# How fast may the wafer move under an immersion hood?

## The question

**Student:** The hood stands still, the wafer slides beneath it, and liquid fills the gap. If no net liquid flows along the gap, why should the wafer speed have a limit?

**Lecturer:** The wafer drags liquid towards one end. To cancel that transport, a pressure difference must drive an equal amount back, and the menisci at the two ends must support this difference.

Let $x$ run along the wafer's motion, from $0$ to the land length $L$, and let $y$ run from the wafer at $0$ to the hood at $h$. The wafer speed is $V$, the viscosity is $\eta$, and

$$\Delta p=p(L)-p(0).$$

The premises are steady, laminar, plane flow of a Newtonian liquid, no slip at either wall, a uniform horizontal gap, no leakage at the sides, and one velocity profile along the whole land. The air pressure is the same at both ends. Containment means $|\Delta p|\le\Delta p_c$, where $\Delta p_c$ is the capacity of the pair of menisci, equal for both signs of $\Delta p$.

**Student:** And the case?

**Lecturer:** A model perfluoropolyether fluid with an assumed viscosity of 0.004 Pa s, a gap of 150 µm, a land of 10 mm and a capacity of 150 Pa. Starting from this case each time, make one change:

1. The land is shortened to 8 mm.
2. The viscosity is raised to an assumed 0.005 Pa s.
3. The gap is widened to 180 µm at fixed capacity.
4. The gap is widened to 180 µm, but the capacity follows the curvature of menisci that scale with the gap.
5. A net flow of 0.3 mm²/s per unit width is pumped towards $+x$.

In each case, does the greatest permitted speed rise or fall, and by how much?

## Where the pressure comes from

**Student:** Before I predict anything, I want to challenge the pressure. The drag stress is $\eta V/h$, it acts over a length $L$, and the pressure acts on a height $h$. Why isn't the answer $\eta VL/h^2$?

**Lecturer:** The stress $\eta V/h$ belongs to a straight velocity profile. In that profile the wafer pulls the liquid forward and the hood holds it back with equal force, so the pressure difference is zero. The same profile carries a net flow $Vh/2$ per unit width, which violates our condition. We need the profile with the return flow in it.

With the pressure gradient $G=dp/dx$, the momentum balance is $\eta\,u''=G$. The wall conditions $u(0)=V$ and $u(h)=0$ give

$$u(y)=V\left(1-\frac{y}{h}\right)+\frac{G}{2\eta}\,(y^2-hy).$$

Integrating across the gap gives the flow per unit width,

$$q=\int_0^h u\,dy=\frac{Vh}{2}-\frac{Gh^3}{12\eta}.$$

The first term is the drag flow, the second the pressure-driven return. Setting $q=0$ gives $G=6\eta V/h^2$, hence

$$\Delta p=\frac{6\eta VL}{h^2}.$$

The pressure is higher at the end towards which the wafer moves.

**Student:** I still want to see the 6 in a force balance.

**Lecturer:** Insert $G$ into the profile:

$$u=V\left(1-\frac{y}{h}\right)\left(1-\frac{3y}{h}\right).$$

The liquid moves with the wafer in the lower third of the gap and against it in the upper two thirds. In units of $V/h$, the slope is minus four at the wafer and plus two at the hood. The wafer therefore pulls the liquid forward with stress $4\eta V/h$. The hood also pulls forward, with $2\eta V/h$, because the liquid beside it runs backwards. Together they balance the pressure force:

$$h\,\Delta p=\frac{(4+2)\,\eta VL}{h}.$$

**Student:** So the return flow changes the hood's force from a brake into a second forward pull. Then containment requires

$$V\le V_c=\frac{h^2\Delta p_c}{6\eta L}.$$

**Lecturer:** Yes. For the starting case, $V_c$ is 14.1 mm/s. This value rests on the assumed viscosity, so it belongs to the model fluid.

## Change 1: a shorter land

**Student:** Prediction first. The pressure gradient at a given speed doesn't depend on $L$. A shorter land accumulates less pressure, so the limit rises. The land loses 20% of its length. Does the speed gain the same percentage?

**Lecturer:** Follow the product. At the limit, $VL$ is fixed by the gap, the viscosity and the capacity. If $L$ is multiplied by a factor, $V$ is divided by that factor. Dividing by 0.80 gives a gain of 25%.

**Student:** And the calculation:

$$V_1=\frac{h^2\Delta p_c}{6\eta L_1},$$

which is 17.6 mm/s. The sign and the size agree with the prediction.

## Change 2: a more viscous fluid

**Student:** Now the viscosity rises by 25%. Both wall stresses grow in proportion, so the pressure at a given speed grows and the limit must fall. By the lesson of the land, I divide by 1.25 and predict a loss of 20%.

**Lecturer:** Correct. Does the velocity profile at a given speed change too?

**Student:** With $q=0$, the profile contains $V$, $h$ and $y$, but no $\eta$. The liquid moves as before, and the same motion costs more pressure. The formula gives

$$V_2=\frac{h^2\Delta p_c}{6\eta_2L},$$

or 11.2 mm/s.

## Change 3: a wider gap at fixed capacity

**Student:** A wider gap holds more liquid to be dragged. The drag flow $Vh/2$ grows with $h$. Shouldn't the pressure rise and the limit fall?

**Lecturer:** There is more liquid to return, but the path back is also easier. The return flow at a given gradient grows as $h^3$, while the drag flow grows as $h$. The gradient needed to match them therefore falls as $1/h^2$.

The force balance says the same. The wall stresses fall as $1/h$, and the pressure acts on a height that grows as $h$. Each contributes one power.

**Student:** Then the limit rises as $h^2$. If the gap grows by a fraction $\varepsilon$, the speed is multiplied by

$$(1+\varepsilon)^2=1+2\varepsilon+\varepsilon^2.$$

Here $\varepsilon$ is 0.20. The linear term gives 40% and the square adds 4.0%, so I predict a gain of 44%.

**Lecturer:** Now calculate it:

$$V_3=\frac{h_3^2\Delta p_c}{6\eta L}.$$

This is 20.2 mm/s. You can also keep the wafer at the old limiting speed. The drag pressure then drops from 150 Pa to 104 Pa, and the difference is the margin that permits the higher speed.

## Change 4: the menisci scale with the gap

**Student:** I object to the fixed capacity. If a meniscus spans a wider gap, its curvature can be smaller. Haven't you given the wider gap an advantage it may not have?

**Lecturer:** Fixed capacity was the condition in change 3. Now replace it. Let the limiting meniscus at each end keep its shape and scale in size with $h$. Keep the surface tension fixed and leave gravity out of the meniscus shape. By the Young–Laplace law, each pressure jump is the surface tension times the curvature, so the capacity varies as $1/h$.

**Student:** The drag pressure at a given speed still falls as $1/h^2$, while the capacity falls as $1/h$. The drag pressure falls faster, so the limit still rises, but one power of $h$ is lost. I predict a gain of 20%.

**Lecturer:** The calculation takes two steps:

$$\Delta p_{c,4}=\Delta p_c\,\frac{h}{h_3},\qquad V_4=\frac{h_3^2\,\Delta p_{c,4}}{6\eta L}=V_c\,\frac{h_3}{h}.$$

The capacity falls to 125 Pa, and the limit becomes 16.9 mm/s.

**Student:** So my objection changes the size of the effect but leaves its sign.

**Lecturer:** Under this scaling, yes. The sign would reverse if the capacity fell faster than $1/h^2$, because the product $h^2\Delta p_c$ would then decrease with $h$.

Fixed capacity and scaled menisci are compared in the plot of the greatest permitted speed against the gap, without net flow, for a viscosity of 0.004 Pa s and a land of 10 mm. Both limits rise with the gap, and they meet at the starting gap of 150 µm, where both capacities are 150 Pa. For wider gaps the fixed capacity permits the higher speed, for narrower ones the scaled menisci do.

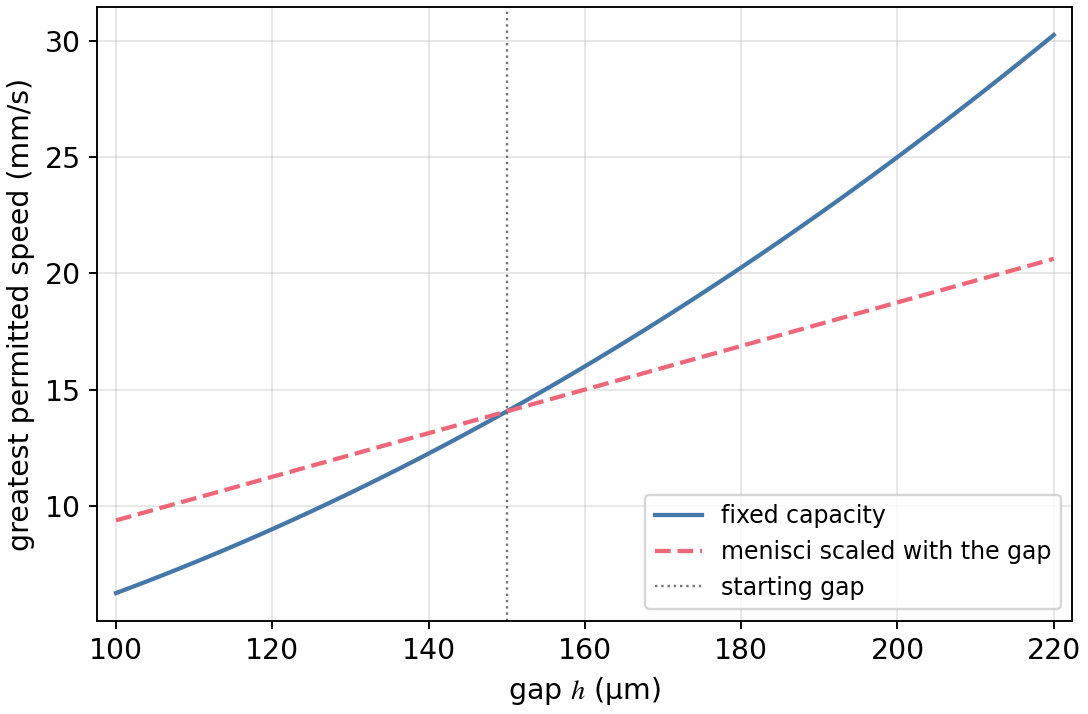

## Change 5: a pumped net flow

**Student:** For the last change, I would say that pumping adds pressure. More pressure means less speed.

**Lecturer:** Compare directions first. Liquid is supplied at $x=0$ and removed at $x=L$, inside the menisci, and we take their capacity as unchanged. The wafer drags $Vh/2$ towards $+x$. How much must the pressure send back?

**Student:** With no net flow, all of it. With a net flow $q$ towards $+x$, only $Vh/2-q$. So for a wafer moving towards $+x$, pumping relieves the pressure and raises the limit. For a wafer moving towards $-x$, the drag opposes the required flow, and the pressure must make up for both. That limit falls.

**Lecturer:** And the size?

**Student:** A speed $V$ drags $Vh/2$, so the flow $q$ is worth a speed $2q/h$. Here that is 4 mm/s. I predict that one limit rises by this amount and the other falls by it.

**Lecturer:** Solve the flow equation for the gradient and multiply by $L$:

$$\Delta p=\frac{6\eta L}{h^2}\left(V-\frac{2q}{h}\right).$$

The condition $|\Delta p|\le\Delta p_c$ becomes

$$\frac{2q}{h}-V_c\le V\le\frac{2q}{h}+V_c.$$

Towards $+x$ the limit is 18.1 mm/s. Towards $-x$ the greatest permitted speed is 10.1 mm/s. The shift is 28.4% of the original limit in each direction.

**Student:** If the wafer scans both ways at equal speed, can I use the higher limit?

**Lecturer:** Not with this fixed pump direction. Both scans must satisfy the condition, so the common speed is bounded by $V_c-2|q|/h$, which is greatest at $q=0$. If the pump reverses together with the wafer and keeps the same flow magnitude, both directions have the higher limit.

## The answers together

| Change | Limit in mm/s | Change in limit |
|---|---:|---:|
| Starting case | 14.1 | none |
| 1. Shorter land | 17.6 | +25% |
| 2. Higher viscosity | 11.2 | −20% |
| 3. Wider gap, fixed capacity | 20.2 | +44% |
| 4. Wider gap, scaled menisci | 16.9 | +20% |
| 5. Pumped flow, wafer towards $+x$ | 18.1 | +28.4% |
| 5. Pumped flow, wafer towards $-x$ | 10.1 | −28.4% |

**Student:** So I ask two things of every change: how much liquid must the pressure return, and how much pressure does that return cost?

**Lecturer:** And a third: does the change alter what the menisci can support? Change 5 acts through the first question, the shorter land and the higher viscosity through the second, and change 3 through the first two. Change 4 needs all three.